# How large a matrix does weak coupling need?

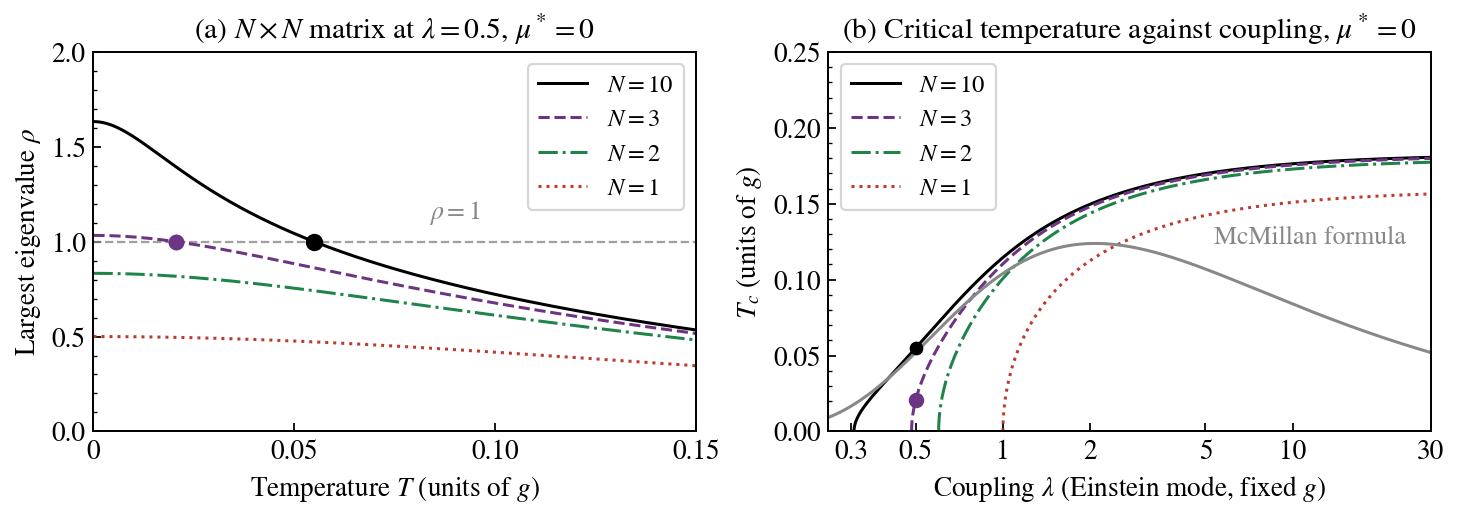

In Eliashberg theory, a superconductor's critical temperature $T_c$ can be found from a matrix. Its rows stand for the discrete frequencies $\omega_n=(2n+1)\pi T$, with $n=0,1,2,\dots$, and the program keeps only the first $N$. On cooling, the largest eigenvalue $\rho$ grows, and $T_c$ is where it reaches 1. The model here has a single phonon frequency $\omega$, coupling strength $\lambda$ and no Coulomb repulsion ($\mu^*=0$). Temperatures are in units of $g=\omega\sqrt\lambda$, with $\hbar=k_B=1$.

How many rows are needed before the matrix finds any superconductivity at $\lambda=0.2$, a coupling weaker than any drawn?

**Read two intercepts.** On the left edge of panel (a), where $\lambda=0.5$:

- solid black, $N=10$: $\rho=1.63\pm0.02$
- dashed purple, $N=3$: $\rho=1.03\pm0.02$

As $T\to0$ at fixed $N$, all the retained frequencies sink far below $\omega$, and every pair of them interacts with the full strength $\lambda$. The intercept is then proportional to $\lambda$, so divide it out:

$$\rho/\lambda=3.26\ (N=10),\qquad 2.06\ (N=3).$$

Panel (b) offers a check. Take the inverse of each number and find it on the coupling axis. What do the black and purple curves do there?

**Extrapolate.** In this limit, the first row ($n=0$) alone gives $\rho/\lambda=1$, and each later row $n$ adds $2/(2n+1)$. Such a sum grows like a logarithm, so $\rho/\lambda$ is nearly a straight line in $\ln N$. Its slope from the readings is

$$\frac{3.26-2.06}{\ln(10/3)}=\frac{1.20}{1.204}\approx1.00.$$

At $\lambda=0.2$, reaching $\rho=1$ requires $\rho/\lambda=5$, which is $1.74$ more than ten rows provide:

$$N\approx10\,e^{1.74}\approx57.$$

**Uncertainty.** Shifting the two readings by $0.02$ in opposite directions changes both the slope and the starting point. The result then runs from about 49 to 68. Small reading errors grow because $N$ sits inside a logarithm.

**What the setting does.** The full equations give a finite $T_c$ for any $\lambda>0$ in this model. The sharp onset of each matrix curve in panel (b) is therefore made by the cutoff, and raising $N$ moves it to weaker coupling. About 57 rows only bring the onset to $\lambda=0.2$; an accurate $T_c$ there takes more.

At the right of panel (b), the purple and black curves almost merge. There the spacing between neighbouring frequencies $\omega_n$, which is $2\pi T_c$ at the transition, is several times $\omega$, so a few of them already cover the range where the phonon acts. The colder the transition, the more rows it takes to span that same range.